\section*{Conventions}

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, lengths are in bohr ($a_0$), energies are in hartree ($E_h$), and $c=1/\alpha=137.036$. One electron moves in a static, local potential energy $V(\mathbf r)\le 0$, with no vector potential. The nucleus is a fixed point charge $Z$. The energy $E$ is measured from the rest energy, and bound states with $-2c^2<E<0$ are considered. Further, $\mathbf p=-i\nabla$, $\mathbf L=\mathbf r\times\mathbf p$ and $\mathbf S=\boldsymbol\sigma/2$, where $\boldsymbol\sigma$ is the vector of Pauli matrices. A prime denotes $d/dr$.

In a central field a two-component state is written $\varphi=r^{-1}u(r)\,\Omega_{\kappa m}$, with real $u$ and a normalised spinor spherical harmonic $\Omega_{\kappa m}$ of orbital angular momentum $l$ and total angular momentum $j$. The label is $\kappa=l$ for $j=l-\tfrac12$ and $\kappa=-(l+1)$ for $j=l+\tfrac12$. On such a state
\begin{equation}\label{eq:kappa}
\boldsymbol\sigma\cdot\mathbf L=2\,\mathbf L\cdot\mathbf S=j(j+1)-l(l+1)-\tfrac34=-(\kappa+1),
\end{equation}
and $\kappa(\kappa+1)=l(l+1)$.

\section*{Problem 1. The regular expansion}

Eliminate the small component from the Dirac equation. Find an expansion of the resulting operator that converges at every distance from a Coulomb centre, and give its zeroth order.

\subsection*{Solution}

In the standard representation the large component $\varphi$ and the small component $\chi$ obey
\begin{equation}
c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=(E-V)\varphi,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi=(2c^2+E-V)\chi .
\end{equation}
The factor $2c^2+E-V$ is positive under the stated premises, so the second equation can be solved for $\chi$. Insertion in the first gives
\begin{equation}\label{eq:elim}
\left[\boldsymbol\sigma\cdot\mathbf p\,K_E\,\boldsymbol\sigma\cdot\mathbf p+V\right]\varphi=E\varphi,
\qquad K_E=\frac{c^2}{2c^2+E-V}.
\end{equation}
The function $K_E$ can be factorised in two ways:
\begin{equation}\label{eq:two}
K_E=\frac12\left(1+\frac{E-V}{2c^2}\right)^{-1}
=\frac{c^2}{2c^2-V}\left(1+\frac{E}{2c^2-V}\right)^{-1}.
\end{equation}
The geometric series of the first form is the Pauli expansion. It converges where $|E-V|<2c^2$, so for $V=-Z/r$ it diverges in the region $r\le Z/(2c^2-E)$. In the second form the expansion parameter satisfies $|E|/(2c^2-V)\le|E|/(2c^2)<1$, and the series converges at every point. Its first term defines the zeroth-order regular approximation (ZORA):
\begin{equation}\label{eq:zora}
H_{\mathrm Z}=\boldsymbol\sigma\cdot\mathbf p\,K\,\boldsymbol\sigma\cdot\mathbf p+V,
\qquad K=\frac{c^2}{2c^2-V}.
\end{equation}
The relative change made in the coefficient is
\begin{equation}
\frac{K_E-K}{K}=\frac{-E}{2c^2+E-V}\le\frac{|E|}{2c^2+E},
\end{equation}
and it tends to zero at the nucleus, where $V\to-\infty$.

\section*{Problem 2. The spin-orbit operator}

Split $H_{\mathrm Z}$ into a spin-free part and a spin-orbit part. For a central field write the latter as $\xi(r)\,\mathbf L\cdot\mathbf S$, and compare it with the Pauli operator.

\subsection*{Solution}

For vector operators that commute with $\boldsymbol\sigma$, with their order kept,
\begin{equation}
(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)
=\mathbf A\cdot\mathbf B+i\,\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B).
\end{equation}
Take $\mathbf A=\mathbf p$ and $\mathbf B=K\mathbf p$. Because $\mathbf p\times\mathbf p=0$, the vector product is $\mathbf p\times K\mathbf p=-i\,\nabla K\times\mathbf p$. Hence
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,K\,\boldsymbol\sigma\cdot\mathbf p
=\mathbf p\cdot K\mathbf p+\boldsymbol\sigma\cdot(\nabla K\times\mathbf p).
\end{equation}
The chain rule gives $\nabla K=c^2(2c^2-V)^{-2}\nabla V$. Thus $H_{\mathrm Z}=H_{\mathrm{sf}}+H_{\mathrm{so}}$, with the spin-free part $H_{\mathrm{sf}}=\mathbf p\cdot K\mathbf p+V$ and
\begin{equation}\label{eq:hso}
H_{\mathrm{so}}=\frac{c^2}{(2c^2-V)^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
\end{equation}
In a central field $\nabla V=(V'/r)\,\mathbf r$, and $\boldsymbol\sigma\cdot(\mathbf r\times\mathbf p)=2\,\mathbf L\cdot\mathbf S$. Therefore
\begin{equation}\label{eq:xi}
H_{\mathrm{so}}=\xi(r)\,\mathbf L\cdot\mathbf S,\qquad
\xi=\frac{2K'}{r}=\frac{2c^2}{(2c^2-V)^2}\,\frac{V'}{r}.
\end{equation}
The Pauli expansion in \eqref{eq:two} begins with $K_E=\tfrac12-(E-V)/(4c^2)$, whose gradient is $\nabla V/(4c^2)$. The same steps then give
\begin{equation}\label{eq:ratio}
\xi_{\mathrm P}=\frac{V'}{2c^2r},\qquad
\frac{\xi}{\xi_{\mathrm P}}=\left(1-\frac{V}{2c^2}\right)^{-2}.
\end{equation}
The ZORA function is the Pauli function multiplied by a damping factor, which lies between 0 and 1 wherever $V<0$.

By \eqref{eq:kappa}, $\mathbf L\cdot\mathbf S$ equals $l/2$ for $j=l+\tfrac12$ and $-(l+1)/2$ for $j=l-\tfrac12$. To first order in the spin-orbit operator, a level with $l\ge1$ is therefore split by
\begin{equation}\label{eq:first}
\Delta=E_{l+1/2}-E_{l-1/2}=\left(l+\tfrac12\right)\langle\xi\rangle ,
\end{equation}
where the average is taken over the unperturbed orbital.

\section*{Problem 3. The Coulomb field}

Evaluate $\xi$ for $V=-Z/r$. Identify the length that separates its two limiting forms, and find both.

\subsection*{Solution}

With $V'=Z/r^2$, equation \eqref{eq:xi} becomes
\begin{equation}\label{eq:xic}
\xi(r)=\frac{2c^2Z}{r\,(2c^2r+Z)^2}=\frac{r_0}{r\,(r+r_0)^2},
\qquad r_0=\frac{Z}{2c^2}.
\end{equation}
The length $r_0$ is the distance at which $|V|=2c^2$. In terms of it,
\begin{equation}\label{eq:kc}
K=\frac{r}{2(r+r_0)},\qquad \frac{\xi}{\xi_{\mathrm P}}=\left(\frac{r}{r+r_0}\right)^2,
\end{equation}
so the damping factor is $\tfrac14$ at $r=r_0$. Expansion in $r_0/r$ outside and in $r/r_0$ inside gives
\begin{equation}
\xi=\frac{Z}{2c^2r^3}\left(1-\frac{2r_0}{r}+\dots\right)\qquad(r\gg r_0),
\end{equation}
\begin{equation}\label{eq:inner}
\xi=\frac{2c^2}{Zr}\left(1-\frac{2r}{r_0}+\dots\right)\qquad(r\ll r_0).
\end{equation}
The outer limit is the Pauli function. Inside $r_0$ the $r^{-3}$ singularity is replaced by an $r^{-1}$ singularity.

The ZORA function $\xi$ follows the Pauli $r^{-3}$ line far from the nucleus, bends away from it around $r_0$, and approaches the $r^{-1}$ line further in. The figure shows \eqref{eq:xic} and its two limiting forms on logarithmic axes for a bare nucleus with $Z=53$, for which $r_0=0.00141\,a_0$. The two lines cross at $r_0$, where $\xi$ has a quarter of their common value, and $\xi$ lies below both at every distance.

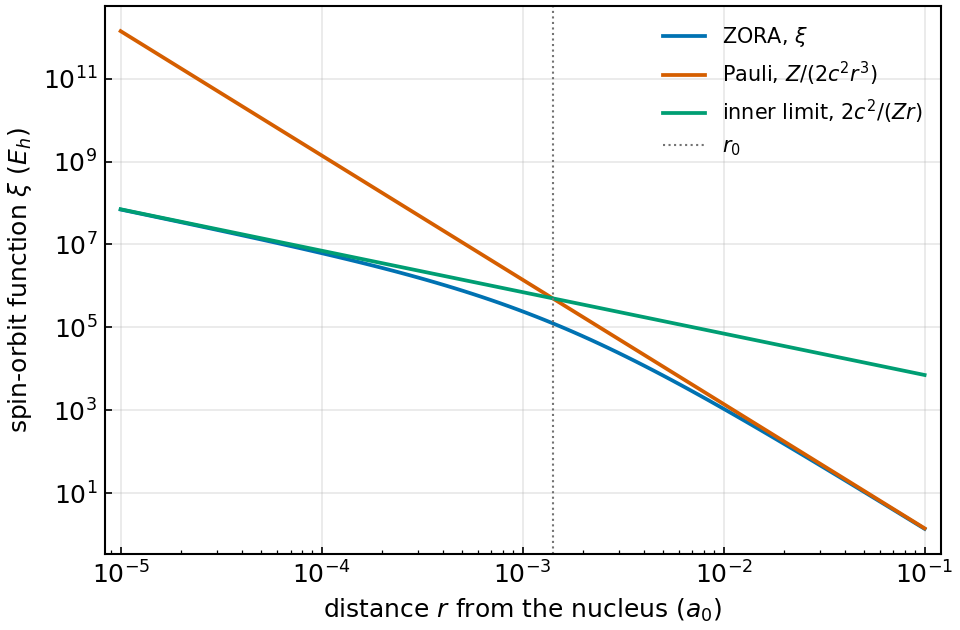

\section*{Problem 4. Fall to the centre in the Pauli form}

Show that the operator
\begin{equation}
H_{\mathrm P}=\frac{p^2}{2}-\frac Zr+\frac{Z}{2c^2r^3}\,\mathbf L\cdot\mathbf S
\end{equation}
has no lower bound for $j=l-\tfrac12$, $l\ge1$, whatever the value of $Z>0$.

\subsection*{Solution}

Take the trial function $u=r^{l+1}e^{-\eta r}$ with $\eta>0$. Its radial moments are $\langle r^{-k}\rangle=(2\eta)^k(2l+2-k)!/(2l+2)!$, so that
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{\eta}{l+1},\qquad
\left\langle\frac1{r^3}\right\rangle=\frac{2\eta^3}{l(l+1)(2l+1)}.
\end{equation}
Differentiation gives
\begin{equation}
-\frac{u''}{2}+\frac{l(l+1)}{2r^2}\,u=\left[\frac{(l+1)\eta}{r}-\frac{\eta^2}{2}\right]u,
\end{equation}
and hence $\langle p^2/2\rangle=\eta^2/2$. With $\mathbf L\cdot\mathbf S=-(l+1)/2$ the three terms add up to
\begin{equation}\label{eq:fall}
\langle H_{\mathrm P}\rangle=\frac{\eta^2}{2}-\frac{Z\eta}{l+1}-\frac{Z\eta^3}{2c^2\,l(2l+1)}.
\end{equation}
As $\eta\to\infty$ the cubic term dominates and $\langle H_{\mathrm P}\rangle\to-\infty$. The energy can be lowered without limit by contracting the state onto the nucleus: this is the fall to the centre.

For $j=l+\tfrac12$ the spin-orbit term is non-negative, and $H_{\mathrm P}$ is bounded below by the nonrelativistic value $-Z^2/[2(l+1)^2]$. The first-order splitting \eqref{eq:first} is finite for $l\ge1$, because a nonrelativistic orbital has $u\propto r^{l+1}$ at the origin and $u^2\xi_{\mathrm P}\propto r^{2l-1}$ is integrable. The Pauli operator thus has a first-order expectation value, although it admits no energy minimum for $j=l-\tfrac12$.

\section*{Problem 5. Stability of the ZORA Hamiltonian}

(a) Express the expectation value of $H_{\mathrm Z}$ as a radial integral. (b) Prove that for $V=-Z/r$ it is bounded below if $Z\le|\kappa|c$, and extend the result to screened potentials. (c) Show that the condition on $Z$ cannot be dropped. Admit smooth functions $u$ that vanish as a positive power of $r$ at the origin and decay exponentially at infinity.

\subsection*{Solution}

(a) With $\hat{\mathbf r}=\mathbf r/r$, the product rule for Pauli matrices gives
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p=(\boldsymbol\sigma\cdot\hat{\mathbf r})\left(-i\,\frac{\partial}{\partial r}+\frac{i}{r}\,\boldsymbol\sigma\cdot\mathbf L\right).
\end{equation}
Together with \eqref{eq:kappa} this yields
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,\varphi=-\frac{i}{r}\,(Du)\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\Omega_{\kappa m},
\qquad Du=u'+\frac{\kappa u}{r}.
\end{equation}
The matrix $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is unitary. One integration by parts therefore gives $\langle H_{\mathrm Z}\rangle=Q/N$, with
\begin{equation}\label{eq:form}
Q=\int_0^\infty\left[K(Du)^2+Vu^2\right]dr,\qquad N=\int_0^\infty u^2\,dr .
\end{equation}

(b) The weaker singularity \eqref{eq:inner} does not settle the question by itself. Inside $r_0$ one has $K\approx c^2r/Z$, so the kinetic energy of a state of small size $a$ grows as $1/a$, the same power as the Coulomb and spin-orbit energies. The coefficients must be compared.

Since $K>0$, for any real constant $w$
\begin{equation}
0\le\int_0^\infty K\left(Du-\frac{wu}{K}\right)^2dr
=\int_0^\infty\left[K(Du)^2-\frac{2\kappa w}{r}\,u^2+\frac{w^2}{K}\,u^2\right]dr .
\end{equation}
The term $-w\,(u^2)'$ has dropped out because $u$ vanishes at both ends. Inserting $1/K=2+Z/(c^2r)$ and adding the potential energy gives
\begin{equation}
Q\ge\int_0^\infty\left[\frac1r\left(2\kappa w-\frac{Zw^2}{c^2}-Z\right)-2w^2\right]u^2\,dr .
\end{equation}
The coefficient of $1/r$ is quadratic in $w$ and has a real zero if $Z\le|\kappa|c$. The zero of smaller modulus is
\begin{equation}\label{eq:gamma}
w=\frac{Z\,\mathrm{sgn}\,\kappa}{|\kappa|+\gamma},\qquad
\gamma=\sqrt{\kappa^2-\frac{Z^2}{c^2}} .
\end{equation}
With this choice
\begin{equation}\label{eq:bound}
\langle H_{\mathrm Z}\rangle\ge-\frac{2Z^2}{(|\kappa|+\gamma)^2}\qquad(Z\le|\kappa|c).
\end{equation}
For $j=l-\tfrac12$ one has $\kappa=l$, so the fall to the centre is removed for $Z\le lc$.

Now let $-Z/r\le V(r)\le0$. The function $K$ increases with $V$, so both terms of $Q$ are at least as large as in the Coulomb field. The bound \eqref{eq:bound} therefore holds for such a screened potential as well.

(c) In the Coulomb field $K<c^2r/Z$. Put $t=\ln r$ and denote $d/dt$ by a dot. The cross term $2\kappa u\dot u$ integrates to zero, which leaves
\begin{equation}
Q\le\frac{c^2}{Z}\int_{-\infty}^{\infty}\left[\dot u^2+\left(\kappa^2-\frac{Z^2}{c^2}\right)u^2\right]dt .
\end{equation}
Choose $u=r^se^{-\eta r}$ with $s>0$, so that $\dot u=(s-\eta r)u$. Under the weight $u^2dt$ the variable $\eta r$ has a gamma distribution with mean $s$ and variance $s/2$. Hence $\int\dot u^2dt=(s/2)\int u^2dt$ and $N=(s/\eta)\int u^2dt$, and
\begin{equation}
\langle H_{\mathrm Z}\rangle\le\frac{c^2\eta}{Zs}\left(\frac s2+\kappa^2-\frac{Z^2}{c^2}\right).
\end{equation}
If $Z>|\kappa|c$, the bracket is negative for sufficiently small $s$, and the right side tends to $-\infty$ as $\eta\to\infty$. The condition $Z\le|\kappa|c$ is thus necessary as well as sufficient.

\section*{Problem 6. The Coulomb levels}

For $Z<c$ the Dirac levels of principal quantum number $n$ in the field $-Z/r$ are given by the fine-structure formula
\begin{equation}\label{eq:dirac}
E_{\mathrm D}=c^2\left[1+\frac{Z^2/c^2}{(n-|\kappa|+\gamma)^2}\right]^{-1/2}-c^2 .
\end{equation}
Obtain the ZORA levels from them by a change of scale, and compare the splittings.

\subsection*{Solution}

Let $\lambda=1+E_{\mathrm D}/(2c^2)$, which lies between 0 and 1, and put $\tilde{\mathbf r}=\lambda\mathbf r$. Then $\mathbf p=\lambda\tilde{\mathbf p}$ and
\begin{equation}
2c^2+E_{\mathrm D}+\frac Zr=\lambda\left(2c^2+\frac{Z}{\tilde r}\right).
\end{equation}
In \eqref{eq:elim} the two momenta supply a factor $\lambda^2$ and $K_E$ supplies $1/\lambda$, while the potential is $-\lambda Z/\tilde r$. The equation becomes $\lambda H_{\mathrm Z}\varphi=E_{\mathrm D}\varphi$, with $H_{\mathrm Z}$ written in the variable $\tilde{\mathbf r}$. The rescaled large component is therefore a ZORA eigenfunction, with the eigenvalue
\begin{equation}\label{eq:map}
E_{\mathrm Z}=\frac{E_{\mathrm D}}{\lambda}=\frac{2c^2E_{\mathrm D}}{2c^2+E_{\mathrm D}} .
\end{equation}
For $\kappa=-n$, equation \eqref{eq:dirac} reduces to $E_{\mathrm D}=c^2(\gamma/|\kappa|-1)$. Then $E_{\mathrm Z}=-2Z^2/(|\kappa|+\gamma)^2$, so these states attain the bound \eqref{eq:bound}.

Let $\lambda_+$ and $\lambda_-$ belong to $j=l+\tfrac12$ and $j=l-\tfrac12$. Subtracting \eqref{eq:map} for the two levels gives
\begin{equation}\label{eq:split}
\Delta_{\mathrm Z}=\frac{\Delta_{\mathrm D}}{\lambda_+\lambda_-}.
\end{equation}
In the Coulomb field the ZORA splitting exceeds the Dirac splitting, by a relative amount $|E_{\mathrm D}|/c^2$ to first order in the binding energy.

\section*{Problem 7. The radial equation in a screened field}

For $V=-g(r)/r$, with smooth $g>0$ and $g(0)=Z<c$, reduce the radial problem to a second-order equation without a first derivative. Find the behaviour of $u$ at the origin, and turn the equation into a matrix eigenvalue problem.

\subsection*{Solution}

Write $K=r/(2\rho)$, where $\rho=r+g/(2c^2)$. In the variable $t=\ln r$ the integrals \eqref{eq:form} are
\begin{equation}
Q=\int\left[\frac{(\dot u+\kappa u)^2}{2\rho}-g\,u^2\right]dt,\qquad N=\int r\,u^2\,dt .
\end{equation}
The substitution $u=\sqrt{2\rho}\,y$ turns the first term into $(\dot y+Wy)^2$, with $W=\kappa+\dot\rho/(2\rho)$. Integration by parts replaces $2Wy\dot y$ by $-\dot Wy^2$, and the norm becomes $N=\int2r\rho\,y^2dt$. The quotient $Q/N$ is stationary when
\begin{equation}\label{eq:rad}
-\ddot y+Uy=2r\rho\,E\,y,\qquad U=W^2-\dot W-2\rho g .
\end{equation}
As $r\to0$, one has $\rho\to r_0$, $W\to\kappa$ and $U\to\kappa^2-2r_0Z=\gamma^2$. The solution that vanishes at the origin is therefore $u\propto r^\gamma$, with $\gamma$ from \eqref{eq:gamma}.

Three related problems have the same form. The nonrelativistic equation follows from $\rho=r$, for which $U=(l+\tfrac12)^2-2rg$. The equation of $H_{\mathrm{sf}}$ follows on subtracting the spin-orbit term $2r\rho\,\xi\,\mathbf L\cdot\mathbf S$ from $U$. The Dirac equation \eqref{eq:elim} follows from
\begin{equation}\label{eq:rhod}
\rho=\left(1+\frac{E}{2c^2}\right)r+\frac{g}{2c^2},
\end{equation}
where the $E$ in $\rho$ has to agree with the eigenvalue.

On a grid $t_\nu=t_0+\nu h$, expand $y$ in the functions $\sin x_\nu/x_\nu$ with $x_\nu=\pi(t-t_\nu)/h$. The coefficients are the grid values $y_\nu$. Differentiating twice and imposing \eqref{eq:rad} at the grid points gives
\begin{equation}\label{eq:grid}
\sum_\nu T_{\mu\nu}y_\nu+U(t_\mu)\,y_\mu=2r_\mu\rho_\mu\,E\,y_\mu ,
\end{equation}
\begin{equation}
T_{\mu\mu}=\frac{\pi^2}{3h^2},\qquad
T_{\mu\nu}=\frac{2(-1)^{\mu-\nu}}{h^2(\mu-\nu)^2}\quad(\mu\ne\nu).
\end{equation}
The level $nl$ has $n-l-1$ radial nodes. By the Sturm oscillation theorem it is the $(n-l)$th eigenvalue from below, so 5p is the fourth for $\kappa=1$ and for $\kappa=-2$.

\section*{Problem 8. The 5p shell of iodine}

Take $Z=53$. (a) Find $r_0$ and examine the stability of the $p_{1/2}$ states in the Pauli and ZORA forms. (b) Find the 5p splitting for one electron in the field of the bare nucleus. (c) Model the neutral atom by independent electrons in the potential
\begin{equation}\label{eq:model}
V=-\frac{g(r)}{r},\qquad g(r)=1+\frac{Z-1}{(1+r/b)^2},
\end{equation}
where the form of $g$ and the screening length $b=0.4\,a_0$ are assumed. Compare the first-order splittings with those of the ZORA and Dirac eigenvalues. (d) Give the fine structure of the configuration $5p^5$ in this model.

\subsection*{Solution}

(a) Here $Z/c=0.387$, and the damping sets in at
\begin{equation}
r_0=0.00141\,a_0=0.0747\ \mathrm{pm}.
\end{equation}
The exponents at the origin are $\gamma=0.9222$ for $p_{1/2}$ ($\kappa=1$) and $\gamma=1.962$ for $p_{3/2}$ ($\kappa=-2$). Since $Z<c$, the bound \eqref{eq:bound} applies, and no $p_{1/2}$ trial function has a ZORA energy below $-1521\,E_h$.

In the Pauli expression \eqref{eq:fall} with $l=1$, the spin-orbit term cancels the whole kinetic energy at $\eta=3/(2r_0)$. The energy there is $-3c^2/2=-2.82 \times 10^{4}\,E_h$, which is already below the ZORA bound, and it decreases without limit at larger $\eta$.

(b) The hydrogenic average $\langle r^{-3}\rangle=Z^3/[n^3l(l+\tfrac12)(l+1)]$ and equation \eqref{eq:first} give, for $n=5$ and $l=1$, the first-order Pauli splitting
\begin{equation}
\Delta_{\mathrm P}=\frac{Z^4}{2c^2n^3\,l(l+1)}=0.8404\,E_h .
\end{equation}
Equations \eqref{eq:dirac} and \eqref{eq:map} give the following values, in hartree.
\begin{center}
\begin{tabular}{lccc}
\hline
 & $E(5p_{1/2})$ & $E(5p_{3/2})$ & $\Delta$\\
\hline
Dirac & $-57.7034$ & $-56.7795$ & $0.9239$\\
ZORA & $-57.7922$ & $-56.8655$ & $0.9267$\\
\hline
\end{tabular}
\end{center}
The ZORA splitting is larger than the Dirac splitting by $0.31$ per cent, in agreement with \eqref{eq:split}.

(c) The function $g$ falls from $Z$ at the nucleus to 1 at infinity. Hence $-Z/r\le V<0$, and the bound \eqref{eq:bound} holds. Also $V'=(g-rg')/r^2>0$, so that $0<\xi<\xi_{\mathrm P}$ by \eqref{eq:ratio}. All numbers from here on belong to the model \eqref{eq:model} with its assumed $b$.

Equation \eqref{eq:grid} is solved on $61$ points with $t_0=-11.5$ and $h=0.25$. For $g=Z$ this grid reproduces the two ZORA levels of part (b) to better than one part in $10^5$. For the screened potential, a finer grid that reaches closer to the nucleus changes the ZORA splitting by less than one part in $10^4$.

The nonrelativistic 5p level lies at $-0.3207\,E_h$, and that of $H_{\mathrm{sf}}$ at $-0.3390\,E_h$. The eigenvalues of the full $H_{\mathrm Z}$ are
\begin{equation}
E(5p_{1/2})=-0.3569\,E_h,\qquad E(5p_{3/2})=-0.3315\,E_h .
\end{equation}
The Dirac levels follow by inserting these energies in \eqref{eq:rhod} and iterating; the second step changes them by less than one part in $10^6$. The first-order splittings are $\tfrac32\langle\xi_{\mathrm P}\rangle$ or $\tfrac32\langle\xi\rangle$, with the functions \eqref{eq:ratio} and \eqref{eq:xi} evaluated for the screened potential.
\begin{center}
\begin{tabular}{lc}
\hline
Treatment & $\Delta$ (eV)\\
\hline
First order, $\xi_{\mathrm P}$, nonrelativistic orbital & $0.584$\\
First order, $\xi$, nonrelativistic orbital & $0.517$\\
First order, $\xi$, orbital of $H_{\mathrm{sf}}$ & $0.646$\\
Eigenvalues of $H_{\mathrm Z}$ & $0.691$\\
Dirac eigenvalues & $0.691$\\
\hline
\end{tabular}
\end{center}
On the fixed nonrelativistic orbital the damping factor lowers the splitting by $12$ per cent, with the sign required by $\xi<\xi_{\mathrm P}$. Replacing that orbital by the orbital of $H_{\mathrm{sf}}$ raises $\langle\xi\rangle$ by $25$ per cent. The orders beyond the first in $H_{\mathrm{so}}$ raise the result by a further $6.9$ per cent. These two increases outweigh the damping, and the ZORA splitting is $1.18$ times the first-order Pauli value. It differs from the Dirac splitting in the same potential by $0.011$ per cent, less than for the more tightly bound level of part (b).

(d) The shell has two states with $j=\tfrac12$ and four with $j=\tfrac32$. Five electrons leave one hole, and the total angular momentum $J$ equals the $j$ of the hole. For independent electrons the energies of the shell are
\begin{equation}
\mathcal E_{J=3/2}=2E(5p_{1/2})+3E(5p_{3/2}),\qquad
\mathcal E_{J=1/2}=E(5p_{1/2})+4E(5p_{3/2}).
\end{equation}
Their difference is the one-electron splitting, which is positive. In the model of iodine the level $^2P_{3/2}$ therefore lies below $^2P_{1/2}$, and the regularised operator \eqref{eq:hso}, taken to all orders, separates them by
\begin{equation}
\mathcal E_{J=1/2}-\mathcal E_{J=3/2}=E(5p_{3/2})-E(5p_{1/2})=0.0254\,E_h=0.691\ \mathrm{eV}.
\end{equation}